The ceiling on chlorine atom delivery, inferred from inlet and outlet readings

1. The readings

A plasma source feeds Cl atoms, diluted in argon, into a tube that leads to a process chamber. From the atom densities at the two ends we shall infer the wall loss rate, the volume recombination coefficient and the ceiling on the delivered density, each with its standard error. At each line marked "Predict", work out an answer before reading on.

The pressure is 200 Pa, the temperature 300 K, the tube radius R = 2.0 cm and the transit time τ = 0.50 s. The mass of a Cl atom is taken as m = 35.45 amu. Three runs differ in source strength and in nothing else. We write s for the inlet density and n for the outlet density. The readings are made for this exercise and rounded as data are, so the parameters inferred from them belong to a model tube and are no measurements of chlorine or of a wall material.

Run 1, weak source: s₁ = 1.00 × 10¹⁴ cm⁻³, n₁ = 3.45 × 10¹³ cm⁻³
Run 2, strong source: s₂ = 2.00 × 10¹⁵ cm⁻³, n₂ = 3.27 × 10¹⁴ cm⁻³
Run 3, held back as a check: s₃ = 6.00 × 10¹⁴ cm⁻³, n₃ = 1.63 × 10¹⁴ cm⁻³

Each of the six densities has an independent relative standard error σ₀ = 2 %. All six also share one calibration factor, with a relative standard error of 5 %. The transit time, common to the runs, has a relative standard error of 2 %. These errors are mutually independent. Pressure, temperature, radius and mass are treated as free of error.

Predict: if each atom had a chance of being lost that did not depend on the density, how would the attenuation Q = s/n differ between runs 1 and 2?

It would be the same in both, because the same fraction of atoms would survive. The readings give Q₁ = 2.90 and Q₂ = 6.12. The strong source loses the larger fraction, so the model needs a loss that grows faster than the density.

2. The model

We take steady plug flow: all the gas moves at one speed, the density is uniform over each cross-section, and there is no diffusion along the tube. The atoms are treated as dilute, so their recombination changes neither the temperature nor the speed of the gas. No atoms are produced after the inlet, and the Cl₂ formed takes no further part.

The carrier is an ideal gas of density N = p/(k_B T) = 4.83 × 10¹⁶ cm⁻³, where p is the pressure, T the temperature and k_B Boltzmann's constant. The largest inlet density, s₂, is 4.1 % of N.

The wall removes a fixed fraction γ of the atoms that strike it. We take the velocities at the wall as Maxwellian, with mean speed v = √[8k_B T/(πm)] = 423 m/s, so the incident flux is nv/4. A cylinder has wall area 2/R per unit volume. The wall loss per unit volume is therefore kn, with

k = γv/(2R).

In the volume, atoms recombine by Cl + Cl + Ar → Cl₂ + Ar. Our convention is that the number of these events per unit volume and time is bn², with b = κN and κ the three-body event coefficient.

Predict: what term do these events contribute to dn/dt?

Each event removes two atoms, so the term is −2bn². Following a parcel of gas for a time t after it leaves the inlet,

dn/dt = −kn − 2bn²,  n(0) = s.  (1)

The coefficients k and b are positive constants, the same in all runs. Everything below rests on these premises.

3. The forward problem and its ceiling

Predict: which change of variable makes (1) linear?

Take u = 1/n. Then du/dt = −(1/n²) dn/dt = ku + 2b. The combination u + 2b/k thus grows as exp(kt), and at the outlet

1/n + 2b/k = (1/s + 2b/k) exp(kτ).  (2)

From here on n means the outlet density. Collecting the terms that do not contain s gives

1/n = A/s + 1/C,  (3)

with

A = exp(kτ),  C = k/[2b(exp(kτ) − 1)].  (4)

Predict: what happens to n as the source is made stronger without limit?

The term A/s is positive and falls to zero. The outlet density therefore rises with s, stays below C for every finite s, and tends to C. Within (1), C is the ceiling on the delivered density, however strong the source.

The reason can be read from (1). The time needed to fall from s to n is the integral of 1/(kx + 2bx²) over the density x from n to s. Because of the quadratic term, this integral stays finite as s → ∞. The ceiling is the value of n at which the integral up to infinity equals τ.

We define the fraction of the ceiling that a run reaches. By (3),

f = n/C = s/(AC + s).

4. The inverse problem

Predict: which plot of the readings is a straight line, and how many runs are needed to fix it?

Multiplying (3) by s gives

Q = A + s/C.  (5)

Attenuation against inlet density is a line with intercept A and slope 1/C. One run gives one equation for two unknowns, while two runs with different s determine both:

C = (s₂ − s₁)/(Q₂ − Q₁),  A = (s₂Q₁ − s₁Q₂)/(s₂ − s₁).  (6)

Solving (4) for the coefficients gives

k = (ln A)/τ,  b = k/[2C(A − 1)].  (7)

A solution with positive k and b exists when A > 1 and C > 0, and it is then unique. Runs 1 and 2 meet both conditions:

A = 2.73
C = 5.90 × 10¹⁴ cm⁻³
k = 2.01 s⁻¹
b = 9.83 × 10⁻¹⁶ cm³/s

The definitions of section 2 then give γ = 2Rk/v = 1.9 × 10⁻⁴ and κ = b/N = 2.0 × 10⁻³² cm⁶/s.

The two runs reach the fractions f₁ = 0.0584 and f₂ = 0.554 of the ceiling. The value of C is thus an extrapolation beyond the strongest run, and we need to know how that magnifies the errors.

5. How the errors carry through

Write ε(X) = δX/X for a small relative error in a quantity X, and σ(X) for the standard deviation of ε(X). We carry errors to first order and set the calibration factor aside until section 6.

By (5), ln n = ln s − ln(A + s/C). The two terms of Q make up the shares A/Q = 1 − f and s/(CQ) = f of it. Differentiating therefore gives

ε(n) = (1 − f) ε(s) − (1 − f) ε(A) + f ε(C).

The inferred A and C reproduce the readings of runs 1 and 2, errors included, so this relation holds for each of those runs. Gather the reading errors of run i into one quantity,

rᵢ = ε(nᵢ) − (1 − fᵢ) ε(sᵢ).

The rᵢ of different runs are independent, with standard deviations

wᵢ = σ₀ √[1 + (1 − fᵢ)²].

Here w₁ = 2.75 % and w₂ = 2.19 %. The errors of the parameters obey

fᵢ ε(C) − (1 − fᵢ) ε(A) = rᵢ,  i = 1, 2.

Predict: what property of the two runs decides whether this pair of equations magnifies the errors?

Its determinant does, and that equals Δ = f₂ − f₁, here 0.495. Eliminating each unknown in turn gives

ε(C) = [(1 − f₁) r₂ − (1 − f₂) r₁]/Δ,  (8)

ε(A) = [f₁r₂ − f₂r₁]/Δ.  (9)

Their sum is ε(C) + ε(A) = (r₂ − r₁)/Δ. Runs that reach nearly the same fraction of the ceiling therefore make Δ small and at least one of the two standard errors large. Since f₂ > f₁, the strong run has the larger weight in C and the weak run has the larger weight in A.

Variances of independent errors add, so

σ(C) = √[(1 − f₁)² w₂² + (1 − f₂)² w₁²]/Δ = 4.8 %,

σ(A) = √[f₁² w₂² + f₂² w₁²]/Δ = 3.1 %.

The relative error of the ceiling is more than twice that of a single reading.

Predict: would run 3 have served as well as run 2 for finding the ceiling?

At its inlet density the inferred model gives f₃ = 0.271, and hence w₃ = 2.47 %. Putting f₃ and w₃ in place of f₂ and w₂ raises σ(C) to 14 %, about three times as much. With the weak run fixed, the stronger second source gives the better ceiling.

Predict: which of C, k and b feel an error in the transit time?

Equation (6) contains no τ, so C is unaffected. By (7), both k and b are proportional to 1/τ at given readings. Taking the logarithmic differentials of (7),

ε(k) = ε(A)/ln A − ε(τ),

ε(b) = −g ε(A) − ε(C) − ε(τ),

where g = A/(A − 1) − 1/ln A = 0.582. The first of these gives

σ(k) = √[(σ(A)/ln A)² + σ(τ)²] = 3.7 %.

Predict: may the three terms of ε(b) be added in quadrature as they stand?

They may not, because ε(A) and ε(C) are built from the same r₁ and r₂. Substitute (8) and (9) first:

ε(b) = P₁r₁ − P₂r₂ − ε(τ),  (10)

with

P₁ = (1 − f₂ + g f₂)/Δ = 1.55,
P₂ = (1 − f₁ + g f₁)/Δ = 1.97.

These three terms are independent, so

σ(b) = √[P₁² w₁² + P₂² w₂² + σ(τ)²] = 6.4 %.

Treating ε(A) and ε(C) as independent would have given 5.5 %, which understates the error.

6. The calibration and the check

Predict: if all densities are read too high by the same factor λ, which results change?

Each Q is a ratio of densities and stays as it is. Equation (6) then leaves A unchanged and multiplies C by λ. By (7), k is unchanged and b is divided by λ. The calibration error therefore adds in quadrature to σ(C) and σ(b) and does not enter σ(k). The full results, with relative standard errors, are

C = 5.9 × 10¹⁴ cm⁻³, error 7.0 %
k = 2.0 s⁻¹, error 3.7 %
b = 9.8 × 10⁻¹⁶ cm³/s, error 8.1 %

The relative error of γ equals that of k, and the relative error of κ equals that of b.

Predict: does the agreement of the model with runs 1 and 2 test equation (1)?

It does not test the straight line (5), since a line can be drawn through any two points. Run 3 supplies that test. The model predicts an outlet density s₃/(A + s₃/C) = 1.60 × 10¹⁴ cm⁻³, and the reading exceeds this by 1.7 %.

To judge the difference, note that the parameter errors shift the prediction by the relative amount f₃ ε(C) − (1 − f₃) ε(A). With (8) and (9), the relative difference between reading and prediction that errors would produce is

r₃ − [(f₂ − f₃) r₁ + (f₃ − f₁) r₂]/Δ.

The calibration factor scales reading and prediction alike and cancels. The standard deviation of the difference is

√{w₃² + [(f₂ − f₃)² w₁² + (f₃ − f₁)² w₂²]/Δ²} = 3.1 %.

The difference found is smaller than one standard deviation, so run 3 is consistent with the model.

The outlet density rises ever more slowly toward the ceiling C as the inlet density grows, and run 3 lies close to the curve fixed by runs 1 and 2. The curve is equation (3) at τ = 0.50 s, with the inferred A = 2.73 and C = 5.90 × 10¹⁴ cm⁻³. Because the model treats the atoms as dilute, we draw it only up to s = 4.0 × 10¹⁵ cm⁻³, or 8.3 % of N, where n has reached just 71 % of the ceiling.

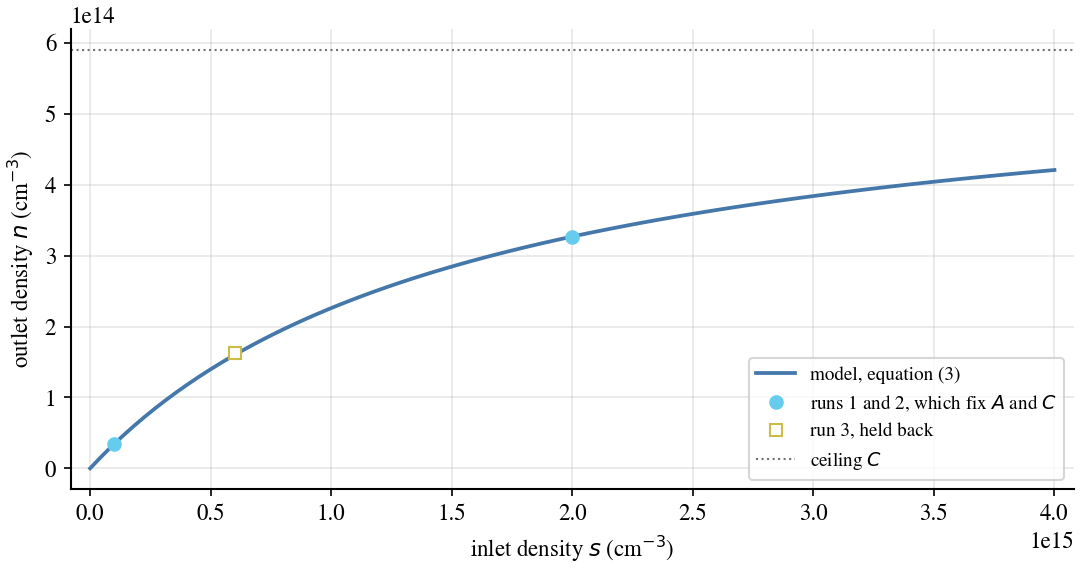

7. What the tube can deliver

Suppose the chamber requires n* = 1.5 × 10¹⁵ cm⁻³. This lies above C, so a stronger source cannot supply it.

Predict: could a wall that removes no atoms supply it at the same transit time?

Since exp(kτ) − 1 > kτ for positive k, equation (4) gives

C < C₀ = 1/(2bτ),

and C tends to C₀ as k → 0. The inferred b gives C₀ = 1.02 × 10¹⁵ cm⁻³. Its error is ε(C₀) = −ε(b) − ε(τ), in which the timing error cancels by (10). What remains is P₂r₂ − P₁r₁ and the calibration error, together 7.9 %. The requirement lies 6.0 standard errors above C₀, so removing the wall loss does not suffice either.

At fixed b, the transit time has to be shortened. Solving C > n* for τ gives the necessary condition

τ < (1/k) ln[1 + k/(2bn*)] = 0.26 s,

evaluated at the inferred k and b. This limit corresponds to an infinitely strong source. For a finite inlet density s > n*, equation (2) gives the necessary and sufficient condition

τ ≤ (1/k) ln[(1/n* + 2b/k)/(1/s + 2b/k)].

With the source of run 2, the model tube delivers the required density if the transit time is at most 0.053 s.